# Surface share of a precipitating metal: response to sinks, thickness and cooling

## Result

A wafer occupies $-h\le z\le h$ and holds a dissolved metal of concentration $c(z,t)$, initially uniform at $c_0$. The premises are:

1. The temperature is uniform, and the metal diffuses as one species with a diffusivity $D(t)$ set by the cooling history.
2. The internal sinks are spheres of fixed radius $r$ and fixed, uniform number density $n$. They are dilute ($nr^3\ll1$), capture independently at the steady diffusion-limited rate, and are averaged into a continuum.
3. Both faces and all spheres are perfect sinks: they hold the adjacent concentration at one common solubility $c_s(t)$, which starts at or below $c_0$ and falls to zero.
4. Removal is complete: $c\to0$ everywhere as $t\to\infty$.

The fraction of the initial metal that ends on the surfaces is then

$$f=\frac{\tanh x}{x},\qquad x=\frac{h}{L_g},\qquad L_g=\frac{1}{\sqrt{4\pi nr}},\tag{1}$$

where $L_g$ is the gettering length. Each face collects $N_s=c_0L_g\tanh x$ atoms per unit area, and the internal sinks take the fraction $1-f$. The share $f$ is independent of $c_0$ and is the same for every cooling history that meets the premises. Its response to small changes is

$$d\ln f=-s\left(d\ln h+\tfrac12\,d\ln n+\tfrac12\,d\ln r\right),\qquad s=1-\frac{2x}{\sinh 2x},\tag{2}$$

with $0<s<1$.

## Question

Cobalt is dissolved at $c_0$ = 10¹² cm$^{-3}$ in a silicon wafer 300 µm thick, whose precipitates serve as internal sinks. The cobalt is taken to obey premises 1–4, with an assumed sink density $n$ = 10⁹ cm$^{-3}$ and an assumed radius $r$ = 50 nm. All numbers below belong to this model.

In this reference state $L_g$ = 39.9 µm, $x_0$ = 3.76, the surface share is $f_0$ = 0.266, and $s$ = 0.992. In which direction, and by what factor, does $f$ move under each of the following separate changes?

- **A.** The sink density is quadrupled at fixed radius.
- **B.** The sinks are coarsened beforehand to twice the radius at fixed total volume.
- **C.** The wafer is one third as thick, with the same $c_0$.
- **D.** The back face is sealed, so that no metal crosses or precipitates on it.
- **E.** The cooling is ten times slower, and removal remains complete.
- **F.** The solubility drops to zero at $t=0$, and a quench stops diffusion when $\theta=\int_0^t D\,dt'$ reaches $L_g^2$. This change gives up premise 4.

## Answer by reasoning

Since $\tanh x_0$ = 0.9989, each face collects nearly the metal content of a layer of depth $L_g$. This gives the estimate $f\approx L_g/h$. Because $0<s<1$, the share falls with rising $x$, but more slowly than $1/x$. A change of $x$ therefore moves $f$ by a smaller factor than the estimate predicts.

**A. The share falls to a little more than half.** Four times as many sinks halve $L_g$, and with it the layer that each face drains.

**B. The share rises by a factor somewhat below 2.** Fixed volume means fixed $nr^3$, so $n$ falls eightfold. Capture depends on the product $nr$, which falls fourfold, and $L_g$ doubles.

**C. The share rises by a factor below 3.** The drained layers keep their depth scale $L_g$ and make up more of the wafer. The two faces now compete for more of the same atoms, so the amount on each face falls.

**D. The share falls to a little more than half.** One drained layer remains out of two. Of the metal that the back face would have taken, a small part reaches the front face and the rest is captured inside.

**E. The share is unchanged.** Transport to the faces and capture by the spheres are both proportional to $D$, and both are driven by the same excess $c-c_s$. Slower cooling alters the timing of both in the same way.

**F. The share falls by a factor of about $\operatorname{erf}1$.** Treat each face as the boundary of a half-space, where the concentration at depth $y$ is $c_0e^{-\theta/L_g^2}\operatorname{erf}\left(y/2\sqrt\theta\right)$. The face collects $c_0e^{-\theta/L_g^2}\,d\theta/\sqrt{\pi\theta}$ in the interval $d\theta$, which integrates to $c_0L_g\operatorname{erf}\left(\sqrt\theta/L_g\right)$. The ratio of the surface collection rate to the internal capture rate falls steadily with $\theta$, as shown in the Proof, so the surfaces hold more than the fraction $f_0$ of the metal removed up to the quench.

## Answer by calculation

Changes A to D replace $x_0$ by $2x_0$, $x_0/2$, $x_0/3$ and $2x_0$ in (1). The double-angle formula for the hyperbolic tangent gives

$$\frac{f(2x)}{f(x)}=\frac{1}{1+\tanh^2x}.\tag{3}$$

The factor is thus $1/(1+\tanh^2x_0)$ for A and D, and $1+\tanh^2(x_0/2)$ for B. Change F is evaluated with the series (6) below.

Changes A to D thus move the wafer along the single curve (1), which is plotted with the estimate $1/x$ on logarithmic axes; the vertical line marks the reference $x_0$ = 3.76. A and D share the point at $x$ = 7.52, where the curve and the estimate practically coincide. B at $x$ = 1.88 and C at $x$ = 1.25 lie where the curve bends toward $f=1$, so their shares rise by less than the estimate predicts.

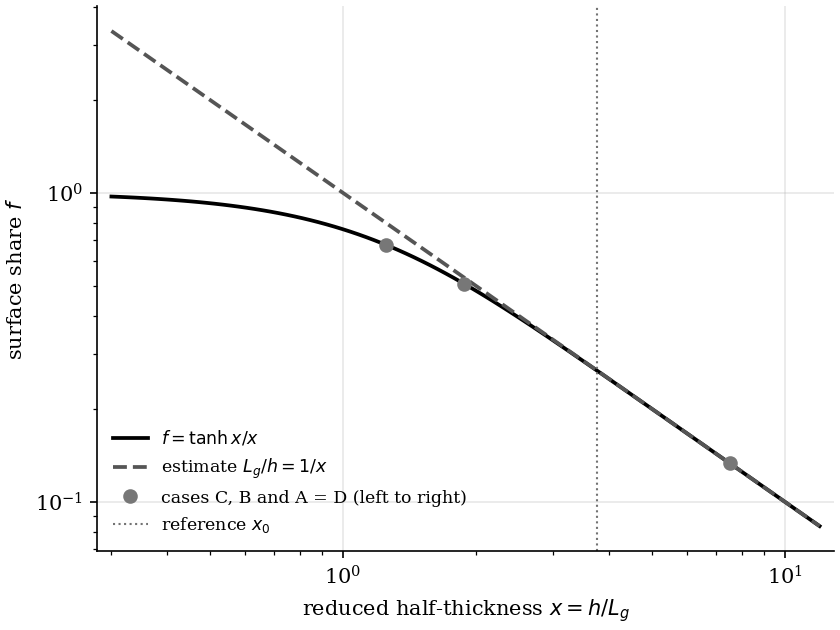

| Case | Estimated $f/f_0$ | Calculated $f/f_0$ | $f$ | $N_s$ per open face (cm$^{-2}$) |
|---|---|---|---|---|
| Reference | 1 | 1 | 0.266 | 3.99 × 10⁹ |
| A, more sinks | 1/2 | 0.5005 | 0.133 | 1.99 × 10⁹ |
| B, coarser sinks | 2 | 1.91 | 0.508 | 7.62 × 10⁹ |
| C, thinner wafer | 3 | 2.55 | 0.678 | 3.39 × 10⁹ |
| D, sealed back | 1/2 | 0.5005 | 0.133 | 3.99 × 10⁹ |
| E, slower cooling | 1 | 1 | 0.266 | 3.99 × 10⁹ |
| F, quench | 0.843 | 0.844 | 0.224 | 3.36 × 10⁹ |

Cases A and D have equal shares but different surface loads. In A the load on each face is nearly halved. In D the load on the open face grows by the fraction $\tanh 2x_0/\tanh x_0-1=1/\cosh 2x_0$, or 0.11 percent.

In C the share rises while the load per face falls by 15 percent. In F the fraction $m$ = 0.257 of the cobalt stays dissolved, and the surfaces hold $f/(1-m)$ = 0.302 of the removed cobalt, which exceeds $f_0$.

## Proof

**Capture rate.** At distance $\rho$ from the centre of one sphere, the steady concentration is $c-(c-c_s)r/\rho$. The inward current is $4\pi rD(c-c_s)$. Multiplying by $n$ gives the loss per unit volume, so

$$\frac{\partial c}{\partial t}=D(t)\left[\frac{\partial^2c}{\partial z^2}-\frac{c-c_s}{L_g^2}\right],\qquad c(\pm h,t)=c_s(t).\tag{4}$$

**Partition.** Define $\Psi(z)=\int_0^\infty D\,(c-c_s)\,dt$. Neither $D$ nor $c_s$ depends on $z$, and $c$ goes from $c_0$ to zero. Integrating (4) over time therefore gives

$$\Psi''-\frac{\Psi}{L_g^2}=-c_0,\qquad \Psi(\pm h)=0.$$

The cooling history has dropped out, which proves E. The solution is

$$\Psi=c_0L_g^2\left[1-\frac{\cosh(z/L_g)}{\cosh(h/L_g)}\right].\tag{5}$$

The time-integrated flux into one face is $N_s=-\Psi'(h)=c_0L_g\tanh x$. Dividing $2N_s$ by the initial content $2hc_0$ gives (1). The internal deposit per unit volume is $\Psi/L_g^2$, and its integral across the wafer is the remainder $2hc_0(1-f)$.

**Sensitivity.** Differentiating $\ln f=\ln\tanh x-\ln x$ gives $d\ln f/d\ln x=2x/\sinh 2x-1=-s$. With $x\propto h\sqrt{nr}$ this is (2). The bounds on $s$ follow from $\sinh 2x>2x>0$.

**Sealed face.** The condition at the back becomes $\Psi'(-h)=0$, which is the condition that (5) meets at the midplane. The wafer is then equivalent to one half of a wafer of thickness $4h$, so $f=\tanh(2x)/(2x)$ and $N_s=c_0L_g\tanh 2x$.

**Quench.** With $c_s=0$ and $\theta$ as the time variable, (4) has the solution

$$c=c_0\sum_{k=0}^\infty\frac{2(-1)^k}{q_kh}\cos(q_kz)\,e^{-\lambda_k\theta},\qquad q_k=\frac{(k+\frac12)\pi}{h},\qquad \lambda_k=q_k^2+\frac{1}{L_g^2}.$$

The gradient at the faces gives $df/d\theta=(2/h^2)\sum_ke^{-\lambda_k\theta}$. Subtracting from (1) the part that would arrive after $\theta$, and averaging $c/c_0$ over the thickness, gives

$$f(\theta)=\frac{\tanh x}{x}-\frac{2}{h^2}\sum_{k=0}^\infty\frac{e^{-\lambda_k\theta}}{\lambda_k},\qquad m(\theta)=\sum_{k=0}^\infty\frac{2e^{-\lambda_k\theta}}{(q_kh)^2}.\tag{6}$$

Every term of the first sum is positive, so a quench lowers $f$.

The internal sinks collect at the rate $m/L_g^2$ per unit $\theta$. The ratio of the surface rate to this rate is $L_g^2\langle q^2\rangle$, where the mean has weights proportional to $q_k^{-2}e^{-q_k^2\theta}$. The derivative of $\langle q^2\rangle$ with respect to $\theta$ is minus the variance of $q^2$, so the ratio falls steadily. The surface share of the removed metal, $f/(1-m)$, therefore approaches $\tanh x/x$ from above.